\section*{Contact exponents of a worn or truncated pad surface}

\subsection*{Statement}

A polishing pad carries rounded summits, $\eta$ per unit nominal area, and is pressed against a flat, rigid wafer. Wear has left a highest summit level $z_{\max}$. The depth of a summit below this level is $s=z_{\max}-z\ge 0$, and the probability density of summit heights near the upper edge is
\begin{equation}
\phi(z)=C\,(z_{\max}-z)^k=C\,s^k ,\qquad C>0,\quad k>-1 .
\label{edge}
\end{equation}
The density vanishes at the edge for $k>0$. It ends in a finite step for $k=0$, which is called a uniform top. The condition $k>-1$ keeps the number of summits near the edge finite.

The wafer stands at height $d$ above the reference plane from which $z$ is measured. The approach is $\delta=z_{\max}-d$, so that $\delta=0$ is first touch. It does not include the common compression of the pad body, which moves the reference plane and all summits together. The nominal pressure $p$ is the load divided by the nominal area $A_0$, and $A$ is the real contact area on $A_0$. Contact is called light when $\delta$ lies within the range of depths where (\ref{edge}) holds.

For light elastic contact of independent summits,
\begin{equation}
p\propto\delta^{\,k+5/2},\qquad A\propto\delta^{\,k+2},\qquad
A\propto p^{\,(k+2)/(k+5/2)} .
\label{result}
\end{equation}
The exponent of the last law can be written
\begin{equation}
m=\frac{k+2}{k+5/2}=1-\frac{1}{2k+5},
\label{m}
\end{equation}
so it lies below 1 for every finite $k$ and rises towards 1 as $k$ grows. The mean pressure on the real contacts, $p_c=pA_0/A$, therefore varies as $p^{1/(2k+5)}$. The number of contacts per nominal area, $n$, varies as $\delta^{k+1}$ and hence as $p^{(2k+2)/(2k+5)}$. For three edges the exponents of $p$ are:

\begin{center}
\begin{tabular}{lcccc}
\hline
Upper edge & $\delta$ & $n$ & $A$ & $p_c$\\
\hline
uniform, $k=0$ & $2/5$ & $2/5$ & $4/5$ & $1/5$\\
linear, $k=1$ & $2/7$ & $4/7$ & $6/7$ & $1/7$\\
quadratic, $k=2$ & $2/9$ & $2/3$ & $8/9$ & $1/9$\\
\hline
\end{tabular}
\end{center}

If all summits have the same radius of curvature $R$, the prefactors are also fixed. With the contact modulus $E^*=E/(1-\nu^2)$ of a pad with Young's modulus $E$ and Poisson ratio $\nu$ against a rigid wafer,
\begin{equation}
p=\frac43\,\eta E^*R^{1/2}C\,\mathrm{B}\!\left(k+1,\frac52\right)\delta^{\,k+5/2},
\label{pk}
\end{equation}
\begin{equation}
\frac{A}{A_0}=\pi\eta RC\,\mathrm{B}(k+1,2)\,\delta^{\,k+2},\qquad
n=\frac{\eta C}{k+1}\,\delta^{\,k+1},
\label{ak}
\end{equation}
where $\mathrm{B}(x,y)=\int_0^1 t^{x-1}(1-t)^{y-1}\,dt$ is the beta function.

\subsection*{Partly worn pad with a linear upper edge}

Let the linear density extend from the highest level down to a depth $b$, and let a fraction $f$ of all summits lie in this layer. Then $f=\int_0^b Cs\,ds=Cb^2/2$, so that $C=2f/b^2$. With $k=1$ the beta functions are $\mathrm{B}(2,5/2)=4/35$ and $\mathrm{B}(2,2)=1/6$. Equations (\ref{pk}) and (\ref{ak}) become
\begin{equation}
p=p_b\left(\frac{\delta}{b}\right)^{7/2},\qquad
p_b=\frac{32}{105}\,f\eta E^*R^{1/2}b^{3/2},
\label{p1}
\end{equation}
\begin{equation}
\frac{A}{A_0}=\frac{\pi}{3}\,f\eta Rb\left(\frac{\delta}{b}\right)^3,\qquad
n=f\eta\left(\frac{\delta}{b}\right)^2 .
\label{a1}
\end{equation}
The pressure $p_b$ is reached when the wafer has come down to the bottom of the linear layer. The laws for $k=1$ thus hold for $p\le p_b$. Division of (\ref{p1}) by (\ref{a1}) gives the mean pressure on the contacts,
\begin{equation}
p_c=\frac{32}{35\pi}\,E^*\left(\frac{\delta}{R}\right)^{1/2}.
\label{pc}
\end{equation}

A model pad has the assumed values $\eta=$ 200 mm$^{-2}$, $R=$ 50 $\mu$m, $E^*=$ 300 MPa, $b=$ 10 $\mu$m and $f=$ 0.4. The nominal pressure is 20 kPa. The results below are those of this model.

\begin{itemize}
\item The limit of the linear layer is $p_b=$ 1.64 MPa, so the load is light in the sense defined above.
\item The approach is $\delta=b(p/p_b)^{2/7}=$ 2.84 $\mu$m.
\item The real contact area is 0.0961 \% of the nominal area.
\item There are 6.46 contacts per mm$^2$, with a mean contact pressure of 20.8 MPa.
\item The largest contact radius is $(R\delta)^{1/2}=$ 11.9 $\mu$m. It is less than one tenth of the spacing $n^{-1/2}=$ 393 $\mu$m.
\end{itemize}

Doubling the nominal pressure keeps the model pad in the linear layer. It multiplies the real area by $2^{6/7}=$ 1.811, the number of contacts by $2^{4/7}=$ 1.486 and the mean contact pressure by $2^{1/7}=$ 1.104. If the removal rate at fixed sliding speed is taken to be proportional to the real contact area, it varies as $p^{6/7}$ on this pad.

\subsection*{First derivation: Hertz's law summed over the heights}

\textit{One summit.} A summit at depth $s$ touches the wafer if $s<\delta$. Its indentation is then $w=\delta-s$. For a paraboloid of radius $R$ on a rigid flat, Hertz's law gives the force and the contact area
\begin{equation}
F(w)=\frac43E^*R^{1/2}w^{3/2},\qquad a(w)=\pi Rw .
\label{hertz}
\end{equation}

\textit{All summits.} Per unit nominal area there are $\eta Cs^k\,ds$ summits with depths between $s$ and $s+ds$. Since the summits act independently, their forces and areas add:
\begin{equation}
p=\frac43\eta E^*R^{1/2}C\int_0^{\delta}s^k(\delta-s)^{3/2}\,ds,
\label{pint}
\end{equation}
\begin{equation}
\frac{A}{A_0}=\pi\eta RC\int_0^{\delta}s^k(\delta-s)\,ds .
\label{aint}
\end{equation}

\textit{The integrals.} Put $s=\delta t$. In (\ref{pint}) the factors $s^k$, $(\delta-s)^{3/2}$ and $ds$ supply the powers $k$, $3/2$ and $1$ of $\delta$, so that
\begin{equation}
\int_0^{\delta}s^k(\delta-s)^{3/2}\,ds
=\delta^{\,k+5/2}\int_0^1t^k(1-t)^{3/2}\,dt
=\delta^{\,k+5/2}\,\mathrm{B}\!\left(k+1,\frac52\right).
\end{equation}
The same substitution in (\ref{aint}) gives
\begin{equation}
\int_0^{\delta}s^k(\delta-s)\,ds
=\delta^{\,k+2}\left(\frac1{k+1}-\frac1{k+2}\right)
=\frac{\delta^{\,k+2}}{(k+1)(k+2)},
\end{equation}
and the last fraction contains $\mathrm{B}(k+1,2)=1/[(k+1)(k+2)]$. This proves (\ref{pk}) and the area law in (\ref{ak}). The number of contacts is $n=\eta C\int_0^\delta s^k\,ds$, which is the second law in (\ref{ak}).

For the linear edge the load integral can be done by hand. With $w=\delta-s$ it is
\begin{equation}
\int_0^{\delta}(\delta-w)w^{3/2}\,dw
=\left(\frac25-\frac27\right)\delta^{7/2}
=\frac{4}{35}\,\delta^{7/2}.
\end{equation}

\textit{Elimination of the approach.} Equation (\ref{pk}) gives $\delta\propto p^{1/(k+5/2)}$. Insertion into (\ref{ak}) gives $A\propto p^{(k+2)/(k+5/2)}$, which completes (\ref{result}). For $k=1$ the exponent is $3/(7/2)=6/7$, and for $k=0$ it is $2/(5/2)=4/5$.

Elimination of the approach leaves the real area as a function of the load alone, plotted here for three fixed values of $k$, with $A_1$ the area of each pad at a common reference pressure $p_1$ and all loads light. Every edge falls below the line of proportionality, and the uniform top falls furthest: a tenfold load multiplies its area by 6.31, against 7.20 for the linear and 7.74 for the quadratic edge.

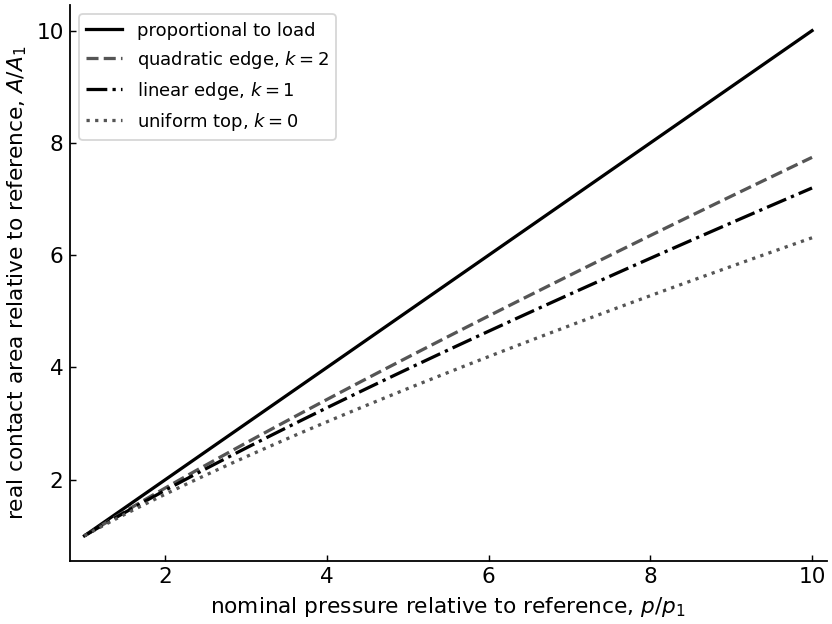

\textit{Why the exponent is below 1.} Division of the two laws in (\ref{ak}) gives the mean area of a contact, $A/(A_0n)=\pi R\delta/(k+2)$. The mean indentation is therefore $\delta/(k+2)$ and grows with load. A larger load is carried partly by new contacts and partly by deeper indentation of the old ones. Since the mean pressure in a Hertz contact, $F/a$, varies as $w^{1/2}$, the deeper contacts carry more load per area, and the total area grows more slowly than the load.

\textit{An edge that follows the power law as a limit.} Let the density be $Cs^k[1+\varepsilon(s)]$ with $|\varepsilon(s)|\le\varepsilon_m<1$ for $0<s<\delta$. The other factors in (\ref{pint}) and (\ref{aint}) are not negative. Hence $p$ and $A$ each lie between $1-\varepsilon_m$ and $1+\varepsilon_m$ times their power-law values at the same $\delta$. If $\varepsilon(s)\to0$ as $s\to0$, the bound $\varepsilon_m$ can be taken to zero with $\delta$, and (\ref{result}) holds as the limiting law of light load.

\subsection*{Second derivation: similarity of the contact problem}

This route compares the pad at approach $\delta$ with the same pad at approach $\lambda\delta$, where $\lambda>0$ and both approaches are light.

\textit{The problem for one summit.} Let $\mathbf r$ be the position in the contact plane. The undeformed summit falls away from its top by $Q(\mathbf r)$, a positive definite quadratic form. For a round summit, $Q=r^2/(2R)$. Let $q(\mathbf r)$ be the contact pressure. The displacement of the pad surface away from the wafer is that of an elastic half-space,
\begin{equation}
u(\mathbf r)=\frac{1}{\pi E^*}\int\frac{q(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^2r' .
\label{bous}
\end{equation}
At indentation $w$ the gap is $g=u-w+Q$. Pressure cannot pull, surfaces cannot overlap, and pressure acts where the gap is closed:
\begin{equation}
q\ge0,\qquad g\ge0,\qquad qg=0 .
\label{sig}
\end{equation}

\textit{The solution is unique.} Suppose $q_1$ and $q_2$, both of finite elastic energy, solve the problem at the same $w$. Then $u_1-u_2=g_1-g_2$, and (\ref{sig}) gives
\begin{equation}
\int(q_1-q_2)(u_1-u_2)\,d^2r=-\int(q_1g_2+q_2g_1)\,d^2r\le0 .
\end{equation}
The kernel in (\ref{bous}) has the Fourier transform $2/(E^*|\boldsymbol\kappa|)$ at wave vector $\boldsymbol\kappa$, which is positive. The left side is therefore positive unless $q_1=q_2$. The two solutions must agree.

\textit{Scaling of one contact.} From the solution $q$ at indentation $w$, form
\begin{equation}
q_\lambda(\mathbf r)=\lambda^{1/2}q(\lambda^{-1/2}\mathbf r).
\label{ql}
\end{equation}
In (\ref{bous}) put $\mathbf r'=\lambda^{1/2}\mathbf x$. The area element gives a factor $\lambda$, the inverse distance gives $\lambda^{-1/2}$, and the pressure gives $\lambda^{1/2}$. Hence $u_\lambda(\mathbf r)=\lambda u(\lambda^{-1/2}\mathbf r)$. Because $Q$ is quadratic, $Q(\mathbf r)=\lambda Q(\lambda^{-1/2}\mathbf r)$. The gap at indentation $\lambda w$ is then
\begin{equation}
g_\lambda(\mathbf r)=u_\lambda(\mathbf r)-\lambda w+Q(\mathbf r)
=\lambda\,g(\lambda^{-1/2}\mathbf r).
\end{equation}
The conditions (\ref{sig}) hold for $q_\lambda$ and $g_\lambda$, so $q_\lambda$ is the solution at $\lambda w$. Lengths in the contact plane have grown by $\lambda^{1/2}$ and pressures by $\lambda^{1/2}$. The contact area has grown by $\lambda$ and the force by $\lambda^{3/2}$:
\begin{equation}
a(\lambda w)=\lambda\,a(w),\qquad F(\lambda w)=\lambda^{3/2}F(w).
\label{one}
\end{equation}

\textit{Scaling of the population.} The number of summits per nominal area with depth less than $s$ is $N(s)=\eta Cs^{k+1}/(k+1)$. It satisfies $N(\lambda s)=\lambda^{k+1}N(s)$. Divide the depths from $0$ to $\delta$ into thin layers. At approach $\lambda\delta$, use the layers whose boundaries are $\lambda$ times as deep. Each new layer holds $\lambda^{k+1}$ times as many summits as its partner. A summit at depth $\lambda s$ has the indentation $\lambda\delta-\lambda s=\lambda(\delta-s)$, which is $\lambda$ times that of its partner. By (\ref{one}) it carries $\lambda^{3/2}$ times the force on $\lambda$ times the area.

The load of a layer lies between the values found when all its summits are given the smallest or the largest indentation in the layer. Both bounds scale by the same factor, and they meet when the layers are refined, because $F$ is continuous and $N(\delta)$ is finite. The same holds for the area. Thus
\begin{equation}
p(\lambda\delta)=\lambda^{k+1}\lambda^{3/2}\,p(\delta),\qquad
A(\lambda\delta)=\lambda^{k+1}\lambda\,A(\delta).
\label{pop}
\end{equation}

\textit{The power laws.} Choose a fixed light approach $\delta_0$ and set $\lambda=\delta/\delta_0$. Equation (\ref{pop}) becomes
\begin{equation}
p(\delta)=p(\delta_0)\left(\frac{\delta}{\delta_0}\right)^{k+5/2},\qquad
A(\delta)=A(\delta_0)\left(\frac{\delta}{\delta_0}\right)^{k+2}.
\end{equation}
Elimination of $\delta/\delta_0$ gives
\begin{equation}
\frac{A}{A(\delta_0)}=\left[\frac{p}{p(\delta_0)}\right]^{(k+2)/(k+5/2)},
\end{equation}
which is (\ref{result}). For the linear edge, doubling $\delta$ multiplies the load by $2^{7/2}$ and the area by $2^3$, and the exponent is again $6/7$.

\subsection*{What each route assumes}

\textit{Both routes.} The wafer is flat and rigid. The pad responds in a linear elastic way, without friction, adhesion or memory of earlier loading. Each contact is small enough for the half-space description. The summits do not displace one another, apart from the common motion of the reference plane. Wear has shaped the height density into (\ref{edge}), but the caps that touch the wafer are still smooth and parabolic. The approach stays within the range of the power law.

\textit{First route.} It takes Hertz's law as known and requires round caps of one radius $R$. In return it yields the prefactors (\ref{pk}) and (\ref{ak}), and with them the approach, area and contact pressure of a specified pad.

\textit{Second route.} It takes the half-space response (\ref{bous}) and the contact conditions (\ref{sig}) as known. It does not require round caps or equal curvatures. If the caps have different forms $Q$, each form obeys (\ref{one}), and (\ref{pop}) follows for the sum provided that the mixture of forms is the same at every depth in the edge and that the summed load and area are finite. This route yields the exponents and leaves the prefactors open.